Why does the inner potential shift the specular RHEED peaks, and where does the first order go?

I want to follow the growth of a Pt(111) contact layer by reflection high-energy electron diffraction (RHEED) at a beam energy E = 10 keV. To model the film I assume an inner potential V₀ = 25 eV and a layer spacing d = 2.3 Å. Bragg's law, 2d sin θ = nλ, then puts the first three specular peaks at glancing angles of 1.52°, 3.04° and 4.57°. My notes say that the inner potential moves the peaks to lower angles and that n = 1 disappears altogether. How can so small a potential do that to so fast a beam? Is there a model that I can solve by hand, reflectivity included, in which I can watch it happen?

Answer

The potential has to be compared with the energy of the motion normal to the surface. At your first Bragg angle that energy is 6.97 eV, which is less than V₀. An electron gains V₀ in its normal motion on entering the crystal, so even at grazing incidence it arrives inside with too much normal momentum for the first order. A model with two plane waves shows this in closed form. All numbers below belong to the model with your assumed V₀ and d.

1. The equation for the normal motion

Let z point into the crystal, with vacuum at z < 0 and crystal at all z > 0. The glancing angle θ is measured from the surface. The potential energy is −V(z), where V vanishes in vacuum and has period d and mean V₀ > 0 in the crystal. I take V to be real, so there is no absorption, and independent of the coordinates along the surface. Spin is left out, and m is the electron's rest mass.

The relativistic energy–momentum relation gives the local squared wave number

[(E + V)² + 2(E + V)mc²]/(ħc)² = k² + 2γmV/ħ² + V²/(ħc)²,

with k² = (2π/λ)² = E(E + 2mc²)/(ħc)² and γ = 1 + E/mc². The ratio of the last term to the middle one is V/(2γmc²), which is 2.4 × 10⁻⁵ at V = V₀. I drop the last term and define

U(z) = 2γmV(z)/ħ²,   U₀ = 2mV₀(1 + E/mc²)/ħ².   (1)

The wave number along the surface, k cos θ, is conserved. What remains of the wave equation is

ψ″ + [p² + U(z)]ψ = 0,   p = k sin θ.   (2)

The normal energy quoted above is ħ²p²/(2γm) at p = π/d. In the mean potential of the crystal the normal wave number is q, where

q² = p² + U₀.   (3)

2. The two-wave model

Choose an order n and put g = nπ/d. Keep the mean of the potential and its nth harmonic:

U(z) = U₀ + 2u cos(2gz) for z > 0, with u > 0.

This harmonic changes a wave number by ±2g, so it turns a wave with +g into one with −g. A reflection needs an incoming and a returning wave, so the smallest basis has two members:

ψ = A exp(i(g + δ)z) + B exp(i(−g + δ)z).

The model consists of projecting equation (2) on these two waves, which discards the components with wave numbers ±3g + δ. That leaves

[(g + δ)² − q²]A − uB = 0,
−uA + [(g − δ)² − q²]B = 0.   (4)

With the detuning ε = q² − g², the determinant vanishes when

(δ² − ε)² − 4g²δ² − u² = 0.

This is a quadratic in δ², with roots q² + g² ± S, where S = √(4g²q² + u²). As u → 0 the lower root tends to (q − g)², and δ = q − g makes the first basis wave the refracted wave exp(iqz). The model keeps this root:

δ² = q² + g² − S.   (5)

The upper root is positive, and the product of the two roots is ε² − u². Hence δ² has the sign of ε² − u². For |ε| < u, δ is imaginary and the wave decays into the crystal. By equation (3), this stop band occupies

(nπ/d)² − U₀ − u < k² sin²θ < (nπ/d)² − U₀ + u.   (6)

3. The stop band is the Bragg peak

In vacuum write ψ = exp(ipz) + r exp(−ipz). Define Q by ψ′/ψ = iQ just inside the surface. Continuity of ψ and ψ′ gives

r = (p − Q)/(p + Q),   R = |r|².

With ρ = B/A, the two-wave solution has Q = δ + g(1 − ρ)/(1 + ρ). The two lines of (4), together with (5), give

ρ = (2g² − S + 2gδ)/u,   1/ρ = (2g² − S − 2gδ)/u.

Inserting these in (1 − ρ)/(1 + ρ) = (1/ρ − ρ)/(ρ + 2 + 1/ρ) yields

Q = δ(S − u)/(S − u − 2g²).   (7)

The factor S − u is positive, and the denominator has the sign of ε − u. There are three cases.

Outside the band δ is real. The wave that carries current into the crystal has Q > 0, which means that δ takes the sign of ε. Then R < 1.

Inside the band δ = iμ, with μ > 0 for decay. Now Q is imaginary, p − Q and p + Q are complex conjugates, and R = 1.

At the edges δ = 0. For ε = −u the wave is cos(gz) and r = +1. For ε = +u it is sin(gz) and r = −1.

The peak therefore has a flat top of total reflection covering the interval (6). I define the Bragg angle θₙ as the centre of that interval on the scale of sin²θ:

k² sin²θₙ = (nπ/d)² − U₀.   (8)

No expansion in u was needed to get from (4) to (8). In this model the harmonic sets the width of the peak and the mean potential sets its position.

4. The missing orders

A real glancing angle requires p² ≥ 0. The right side of (8) is negative when

n < n* = d√U₀/π,   (9)

so these orders have no external Bragg angle. Their stop bands are centred on a normal wave number q = nπ/d, while every wave entering from vacuum has q ≥ √U₀.

The same condition can be stated with rays. Inside, the total wave number is K = √(k² + U₀), and the internal glancing angle θ′ obeys K cos θ′ = k cos θ. As θ → 0, θ′ falls to a minimum θ′min given by tan θ′min = √U₀/k. Bragg's law holds inside in the form K sin θ′ = nπ/d, and for n < n* it asks for an angle below that minimum.

Because the band has a width, its upper end can reach real angles even when its centre does not. By (6), the whole band is hidden when (nπ/d)² + u < U₀.

5. Numbers

Your inputs give γ = 1.0196, k = 51.48 Å⁻¹, U₀ = 6.69 Å⁻² and n* = 1.89. The first order is thus missing and the second survives. In ray terms, the first order needs θ′ = 1.52°, while the smallest internal angle available is 2.88°.

For the widths I assume a modulation V(z) = V₀ + 2W cos(2gz) with W = 2 eV for each order. Then u = 2γmW/ħ² = 0.535 Å⁻². Equations (6) and (8) give the following, where "plain" means Bragg's law with U₀ = 0.

n    (nπ/d)² − U₀ in Å⁻²    plain angle    θₙ    range with R = 1
1    −4.82    1.52°    none    none
2    0.773    3.04°    0.978°    0.54° to 1.27°
3    10.1    4.57°    3.539°    3.44° to 3.63°
4    23.2    6.09°    5.364°    5.30° to 5.43°
5    40.0    7.62°    7.052°    7.00° to 7.10°

Each order is lowered by the same amount in sin²θ, namely U₀/k² = 0.00252. In angle the shift shrinks with n, from 2.06° at n = 2 to 0.571° at n = 5. The first band ends at p² = −4.29 Å⁻², so all of it is hidden.

Every peak slides to lower angles as the inner potential grows, and the first order reaches θ = 0 at V₀ = 6.97 eV; beyond that it has no external Bragg angle, and its curve is drawn at zero. The curves show θₙ from (8) for the first four orders at E = 10 keV and d = 2.3 Å. They run from the plain Bragg angles at the left edge to your assumed V₀ = 25 eV at the right, where the second order has fallen to 0.978°.

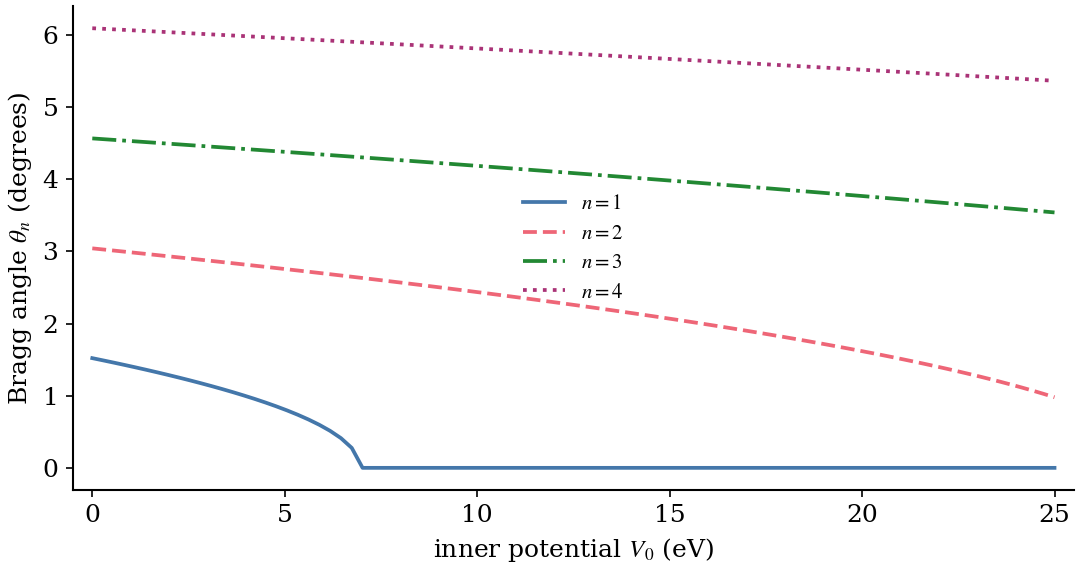

Equation (7) gives this profile through the third order:

ε/u    θ    R
−4    3.14°    4.2 × 10⁻⁴
−2    3.35°    0.019
0    3.54°    1
+2    3.72°    0.14
+4    3.90°    0.052

At the centre of a band, (5) gives μ² = √(4g⁴ + u²) − 2g². For n = 3 the amplitude decays over a length 1/μ = 15.3 Å, or 6.7 layer spacings.

Now set the beam at the plain first-order angle, 1.52°, and use the model with n = 1. There p = g, so the detuning is ε = U₀, which is 12.5 times the half-width u. Equation (7) gives R = 0.15. For comparison, u → 0 gives Q = q, the bare potential step, with R = 0.13 at the same angle. The total reflection that plain Bragg's law would place here is absent.

6. Comparison with a general periodic potential

Let the crystal have any real periodic profile,

U(z) = U₀ + Σ Uⱼ exp(2πijz/d),

with the sum over nonzero integers j. By Floquet's theorem, the edges of the stop bands are the values of q² at which a solution is periodic or antiperiodic over d. Within a stop band the decaying solution is real up to a constant factor, so ψ′/ψ is real and R = 1 as before.

To find the edges of order n, expand ψ in the waves exp(iπℓz/d), with ℓ an integer of the same parity as n. The edges are eigenvalues q² of a matrix with diagonal elements (πℓ/d)² and with elements −Uⱼ between waves whose ℓ differ by 2j.

The waves ℓ = ±n are degenerate and are coupled by −Uₙ. Their 2 × 2 block is the model (4) at δ = 0, with u = |Uₙ| once the phase of Uₙ is absorbed in one amplitude. Degenerate perturbation theory therefore gives the edges (6) and the centre (8) to first order in the harmonics, whatever the profile.

At second order each of the pair couples to the other waves. The wave ℓ = n + 2j lies above ℓ = n by (2π/d)² j(j + n), and the partner ℓ = −n has a mirror set of neighbours. The mean of the two edges becomes

k² sin²θₙ = (nπ/d)² − U₀ − (d/2π)² Σ |Uⱼ|²/[j(j + n)] + terms of third order,   (10)

where the sum omits j = 0 and j = −n. So (8) and (9) hold without correction in the two-wave model, and for a general profile they hold through first order in its harmonics.

For a numerical comparison, switch on the first five harmonics together, each with the assumed strength u above. Diagonalising with all waves of |ℓ| ≤ 20 gives these band centres:

n    two waves    many waves
2    0.978°    0.981°
3    3.539°    3.541°
4    5.364°    5.366°
5    7.052°    7.054°

The largest difference is 0.0022°. The upper edge of the first band is now at p² = −4.29 Å⁻², so that order is still hidden.

7. Consequences for your measurement

Changing the beam energy does not bring the first order back. By (1) and (9), n* grows as √γ, and its value at γ = 1 is already 1.88. Raising the energy to 70 keV makes n* = 2, and beyond that the second order loses its Bragg angle too.

The count of missing orders tolerates some error in the assumed spacing. At your energy and V₀, the condition 1 < n* < 2 holds for any d between 1.21 Å and 2.43 Å.

The lowest peak, at 0.978°, lies nearer to the plain first-order angle than to the plain second-order angle, although it is the second order. You can index the peaks without knowing V₀ or d. Write sₙ = sin²θₙ. For three consecutive peaks, (8) gives

(sₙ₊₁ − sₙ)/(sₙ − sₙ₋₁) = (2n + 1)/(2n − 1).

The three lowest peaks of the model give 7/5, which identifies the middle one as n = 3.

With the orders known, sₙ plotted against n² is a straight line of slope (π/kd)² and intercept −U₀/k². The line through the many-wave centres of orders 2 and 4 returns d = 2.299 Å and V₀ = 25.00 eV, against the inputs of 2.3 Å and 25 eV. The line (8) crosses zero at n² = n*², and the missing orders are the positive integers n whose squares lie to the left of that crossing.